\section*{Bond-valence length rule for bridging oxo groups}

\subsection*{Statement}

An oxide ion bonded to $n$ metal atoms, $n\ge 2$, is called a $\mu_n$-oxo group. Suppose that its $n$ metal--oxygen bonds are equivalent, that it has no other bonds, and that a bond of length $R$ carries the valence $s=\exp[(R_0-R)/b]$, where the reference length $R_0$ and the decay length $b$ are constants of the metal--oxygen pair. If the bond valences at the oxygen atom add up to 2, each bond has the length
\begin{equation}
R_n=R_0+b\ln\frac{n}{2}.
\label{eq:rule}
\end{equation}
In particular $R_2=R_0$. For the same metal--oxygen pair, going from a $\mu_2$-oxo to a $\mu_3$-oxo group lengthens each bond by
\begin{equation}
R_3-R_2=b\ln\frac{3}{2}.
\label{eq:step}
\end{equation}
This step is independent of $R_0$. For an assumed model value $b=0.37$~\AA{} it amounts to 0.150~\AA.

The rule has two extensions. If the oxygen atom has further bonds whose valences total $\sigma$, with $0\le\sigma<2$, its $n$ equivalent metal--oxygen bonds have the length
\begin{equation}
R_n(\sigma)=R_0+b\ln\frac{n}{2-\sigma}.
\label{eq:sigma}
\end{equation}
If it has no further bonds but its $n$ metal--oxygen bonds differ in length, their arithmetic mean is
\begin{equation}
\bar R=R_n+D,\qquad D>0,
\label{eq:mean}
\end{equation}
so that $R_n$ is the smallest mean length compatible with the valence sum. In the limit of small differences $D$ approaches $w/(2b)$, where $w$ is the variance of the lengths.

\subsection*{Premises and conventions}

A structure is described as a set of atoms together with a stated list of bonds. Each bond carries a positive, dimensionless number $s$, its valence, which is the same whether it is counted from one end or from the other. A bond length is the distance between the two nuclei. Logarithms are natural logarithms. The bond-valence model used here consists of premises P1 and P2; premises P3 and P4 specify the site.

\begin{description}
\item[P1 (length law).] The valence of a metal--oxygen bond of length $R$ is
\begin{equation}
s(R)=\exp\!\left(\frac{R_0-R}{b}\right),\qquad R_0>0,\quad b>0.
\label{eq:law}
\end{equation}
The constants $R_0$ and $b$ are fixed by the metal and its oxidation state and do not depend on the number of bonds at either atom. Since $s(R_0)=1$, the constant $R_0$ is the length of a bond of unit valence. An increase of the length by $b$ divides the valence by $e$.

\item[P2 (sum rule).] The valences of all bonds at an atom add up to its atomic valence $V$:
\begin{equation}
\sum_i s_i=V.
\label{eq:sum}
\end{equation}
The atomic valence is 2 for oxygen, 1 for hydrogen and 4 for carbon. For a metal atom it equals the oxidation state.

\item[P3 (pure oxo bridge).] The oxygen atom has $n$ bonds to atoms of one metal in one oxidation state, and no other bonds. Bonds to hydrogen, including hydrogen bonds, count as other bonds.

\item[P4 (equivalence).] The $n$ metal--oxygen bonds have the same length.
\end{description}

Equation~\eqref{eq:rule} holds under P1--P4. Equation~\eqref{eq:step} holds when both sites satisfy P1--P4 with the same $R_0$ and $b$. Equation~\eqref{eq:sigma} admits the further bonds that P3 excludes, and Eq.~\eqref{eq:mean} keeps P1--P3 and drops P4.

\subsection*{Derivation of the rule}

\paragraph{Step 1: the valence of one bond.}
By P3 the sum in Eq.~\eqref{eq:sum}, taken at the oxygen atom, runs over the $n$ metal--oxygen bonds, and all of them share the same $R_0$ and $b$. Denote their lengths by $r_1,\dots,r_n$. Inserting Eq.~\eqref{eq:law} and $V=2$ gives
\begin{equation}
\sum_{i=1}^{n}\exp\!\left(\frac{R_0-r_i}{b}\right)=2.
\label{eq:oxsum}
\end{equation}
By P4 every $r_i$ has one common value, which is called $R_n$. The $n$ terms are then equal, and each bond has the valence
\begin{equation}
s_n=\exp\!\left(\frac{R_0-R_n}{b}\right)=\frac{2}{n}.
\label{eq:share}
\end{equation}
Thus a bond of a $\mu_2$-oxo group has valence 1, a bond of a $\mu_3$-oxo group has valence $2/3$, and a bond of a $\mu_4$-oxo group has valence $1/2$.

\paragraph{Step 2: inversion of the length law.}
Differentiating Eq.~\eqref{eq:law} gives
\begin{equation}
\frac{ds}{dR}=-\frac{s}{b}<0.
\label{eq:slope}
\end{equation}
The valence is a strictly decreasing function of the length, so a given valence cannot belong to two different lengths. Taking the logarithm of Eq.~\eqref{eq:law} yields $\ln s=(R_0-R)/b$, and solving for $R$ yields
\begin{equation}
R=R_0-b\ln s.
\label{eq:inverse}
\end{equation}

\paragraph{Step 3: the bond length.}
Substitution of $s_n=2/n$ into Eq.~\eqref{eq:inverse}, with $-\ln(2/n)=\ln(n/2)$, gives
\begin{equation}
R_n=R_0-b\ln\frac{2}{n}=R_0+b\ln\frac{n}{2},
\end{equation}
which is Eq.~\eqref{eq:rule}. For $n\ge2$ the logarithm is non-negative, so $R_n\ge R_0>0$ and the solution is an admissible length. At $n=2$ the logarithm vanishes and $R_2=R_0$.

\paragraph{Step 4: change of the bridging number.}
Take two sites with bridging numbers $n$ and $m$ and the same metal--oxygen pair. By P1 they have the same $R_0$ and $b$, so the reference length cancels in the difference:
\begin{equation}
R_m-R_n=b\left(\ln\frac{m}{2}-\ln\frac{n}{2}\right)=b\ln\frac{m}{n}.
\label{eq:diff}
\end{equation}
Setting $n=2$ and $m=3$ proves Eq.~\eqref{eq:step}. The difference is positive because the third metal atom lowers the valence of each bond from 1 to $2/3$, and by Eq.~\eqref{eq:slope} a lower valence means a longer bond. Three bonds that kept the $\mu_2$ length $R_0$ would give the oxygen atom a valence sum of 3, in conflict with P2.

\paragraph{Successive steps.}
With $m=n+1$, Eq.~\eqref{eq:diff} becomes
\begin{equation}
R_{n+1}-R_n=b\ln\!\left(1+\frac{1}{n}\right).
\end{equation}
The right-hand side decreases with $n$, so each added metal atom lengthens the bonds by less than the preceding one did. In the ratio of two steps $b$ cancels as well:
\begin{equation}
\frac{R_4-R_3}{R_3-R_2}=\frac{\ln(4/3)}{\ln(3/2)}=0.710.
\end{equation}
This ratio is therefore the same for every metal--oxygen pair that obeys the premises.

\subsection*{Oxygen with further bonds}

Let the oxygen atom have, besides its $n$ equivalent bonds to the metal, further bonds of total valence $\sigma$. The sum rule now reads $ns+\sigma=2$, and each metal--oxygen bond has the valence
\begin{equation}
s=\frac{2-\sigma}{n}.
\label{eq:sharesigma}
\end{equation}
This is positive for $\sigma<2$. Inserting it into Eq.~\eqref{eq:inverse} gives Eq.~\eqref{eq:sigma}, and the same algebra applies to an oxygen atom bound to a single metal atom, $n=1$. Subtracting Eq.~\eqref{eq:rule} isolates the effect of the further bonds:
\begin{equation}
R_n(\sigma)-R_n=-b\ln\!\left(1-\frac{\sigma}{2}\right).
\label{eq:shift}
\end{equation}
The shift is independent of $n$. Consequently Eq.~\eqref{eq:diff} also holds between two sites that have the same nonzero $\sigma$.

A hydrogen atom whose single bond goes to the oxygen atom gives that bond the valence 1, by P2 applied to hydrogen. Such a hydroxo bridge has $\sigma=1$, and Eqs.~\eqref{eq:sigma} and \eqref{eq:shift} give
\begin{equation}
R_n(1)=R_0+b\ln n=R_n+b\ln 2.
\label{eq:hydroxo}
\end{equation}
Since $2>3/2$, protonating an oxo bridge at fixed $n$ lengthens its metal--oxygen bonds by more than the change from $\mu_2$ to $\mu_3$ does.

Equation~\eqref{eq:sigma} separates the effect of the bridging number from that of the further bonds, as the plot of $R_n(\sigma)$ for $n=1$ to 4 shows with the assumed values $R_0=1.9$~\AA{} and $b=0.37$~\AA. The curves differ only by vertical shifts, which shrink with each added metal atom; those for $n=2$ and $n=3$ are 0.150~\AA{} apart at every $\sigma$. At the hydroxo value $\sigma=1$ the curve for $n=2$ has already risen above the $\mu_3$-oxo length $R_3$, marked by the horizontal line.

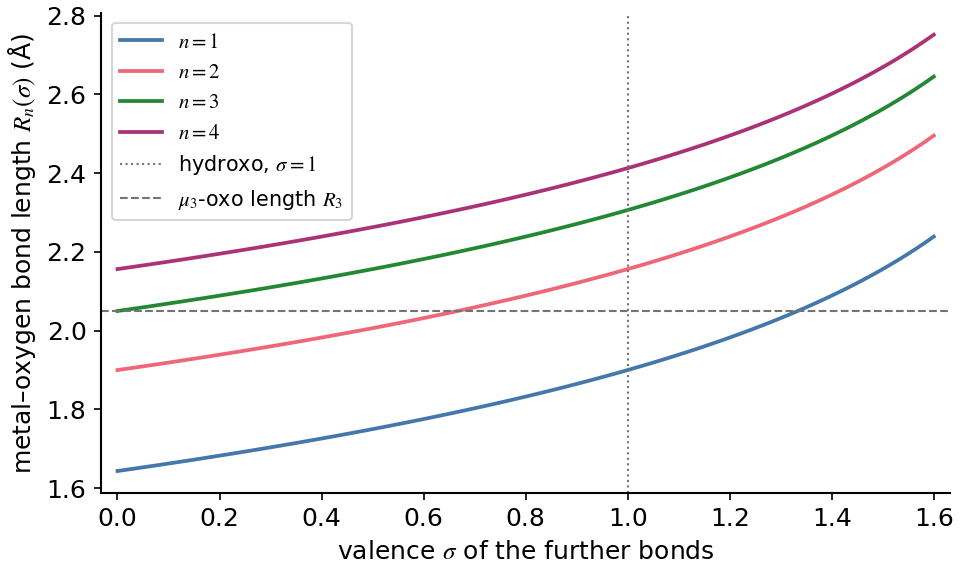

\subsection*{Bonds of unequal length}

Return to a pure oxo bridge and drop P4. Write each length as the mean plus a deviation,
\begin{equation}
r_i=\bar R+\delta_i,\qquad \sum_{i=1}^{n}\delta_i=0,\qquad
w=\frac{1}{n}\sum_{i=1}^{n}\delta_i^2,
\end{equation}
and let $d$ be the largest of the $|\delta_i|$. Equation~\eqref{eq:oxsum} was obtained without P4 and still holds. Taking the common factor out of its sum gives
\begin{equation}
nA\exp\!\left(\frac{R_0-\bar R}{b}\right)=2,\qquad
A=\frac{1}{n}\sum_{i=1}^{n}e^{-\delta_i/b}.
\end{equation}
Taking the logarithm and solving for the mean length gives
\begin{equation}
\bar R=R_0+b\ln\frac{n}{2}+b\ln A,
\qquad\text{so that}\qquad D=b\ln A.
\label{eq:D}
\end{equation}

To bound $A$, apply Taylor's theorem with the Lagrange remainder to each exponential:
\begin{equation}
e^{-\delta_i/b}=1-\frac{\delta_i}{b}+\frac{\delta_i^2}{2b^2}\,e^{-\xi_i},
\end{equation}
where $\xi_i$ lies between 0 and $\delta_i/b$, and hence $|\xi_i|\le d/b$. In the average over $i$ the linear terms cancel, because the deviations sum to zero. Each factor $e^{-\xi_i}$ lies between $e^{-d/b}$ and $e^{d/b}$, and the logarithm is an increasing function. It follows that
\begin{equation}
b\ln\!\left(1+\frac{w}{2b^2}\,e^{-d/b}\right)\le D\le
b\ln\!\left(1+\frac{w}{2b^2}\,e^{d/b}\right).
\label{eq:bounds}
\end{equation}
For equal bonds $w=0$ and both bounds vanish, which recovers Eq.~\eqref{eq:rule}. For unequal bonds $w>0$ and the lower bound is positive, which proves Eq.~\eqref{eq:mean}. As $d\to0$, the factors $e^{\pm d/b}$ tend to 1 and $w\le d^2$ tends to zero, so the ratio of either bound to $w/(2b)$ tends to 1. The correction to the mean length is thus of second order in the deviations.

\subsection*{Numerical illustration: $\mu_3$-oxo sites in a Zr$_6$ carboxylate cluster}

\paragraph{The model.}
Take a model cluster of composition Zr$_6$O$_4$(OH)$_4$(O$_2$CX)$_{12}$, where X is an organic substituent and zirconium has oxidation state 4. The six metal atoms occupy the vertices of a regular octahedron, on the positive and negative $x$, $y$ and $z$ axes. Each of the eight faces is labelled by the three signs of the half-axes on which its vertices lie. An oxo group caps each of the four faces for which the product of the signs is positive, and a hydroxo group caps each of the other four. A carboxylate bridges each of the twelve edges, with one oxygen atom bound to each end. The model has no hydrogen bonds.

The three Zr--O bonds of each capping oxygen atom are taken to be equal, as are the two C--O bonds of each carboxylate, and the C--X bond is assigned valence 1. For the Zr--O pair the assumed parameters are $R_0=1.9$~\AA{} and $b=0.37$~\AA. All lengths below are results of this model.

\paragraph{Bond valences.}
An oxo cap satisfies P3 and P4 with $n=3$, so each of its bonds has valence $2/3$. A hydroxo cap has $n=3$ and $\sigma=1$, and Eq.~\eqref{eq:sharesigma} gives $1/3$. At a carboxylate carbon atom the sum rule leaves $4-1=3$ for two equal C--O bonds, or $3/2$ for each. A carboxylate oxygen atom therefore has $n=1$ and $\sigma=3/2$, and its bond to zirconium has valence $1/2$.

These values must also satisfy P2 at the metal. A vertex fixes one of the three signs, and the other two can be chosen in four ways, of which two give a positive product and two a negative one. Each zirconium atom thus binds two oxo and two hydroxo groups. It also lies on four edges and binds four carboxylate oxygen atoms. Its valence sum is
\begin{equation}
2\cdot\frac{2}{3}+2\cdot\frac{1}{3}+4\cdot\frac{1}{2}=4,
\end{equation}
equal to its oxidation state, as P2 requires.

\paragraph{Bond lengths.}
Equations~\eqref{eq:rule} and \eqref{eq:sigma} give the following Zr--O lengths. The first row is a $\mu_2$-oxo reference site with the same parameters.

\begin{center}
\begin{tabular}{lccccc}
\hline
Oxygen site & $n$ & $\sigma$ & $s$ & $R-R_0$ (\AA) & $R$ (\AA)\\
\hline
$\mu_2$-oxo (reference) & 2 & 0 & 1 & 0 & 1.900\\
$\mu_3$-oxo & 3 & 0 & $2/3$ & 0.150 & 2.050\\
carboxylate & 1 & $3/2$ & $1/2$ & 0.256 & 2.156\\
$\mu_3$-hydroxo & 3 & 1 & $1/3$ & 0.406 & 2.306\\
\hline
\end{tabular}
\end{center}

The $\mu_3$-oxo bonds are the shortest Zr--O bonds of the model cluster. They are longer than the $\mu_2$ reference by 0.150~\AA{} and shorter than the bonds of the hydroxo caps by $b\ln2=0.256$~\AA.

\paragraph{A distorted oxo site.}
Now give one oxo cap the assumed deviations $(-2\delta,\delta,\delta)$ with $\delta=0.02$~\AA, so that $w=2\delta^2$ and $d=2\delta$, and impose the sum rule at its oxygen atom. Equation~\eqref{eq:D} becomes
\begin{equation}
D=b\ln\frac{e^{2\delta/b}+2e^{-\delta/b}}{3}
\end{equation}
and gives $D=0.00110$~\AA, between the bounds 0.00097~\AA{} and 0.00120~\AA{} of Eq.~\eqref{eq:bounds}. The site has one bond of 2.011~\AA{} with valence 0.7406 and two bonds of 2.071~\AA{} with valence 0.6297 each, which together make up the oxygen valence of 2. Its mean length of 2.051~\AA{} exceeds the equal-bond value $R_3=2.050$~\AA{} by 0.73\,\% of the step from $\mu_2$ to $\mu_3$.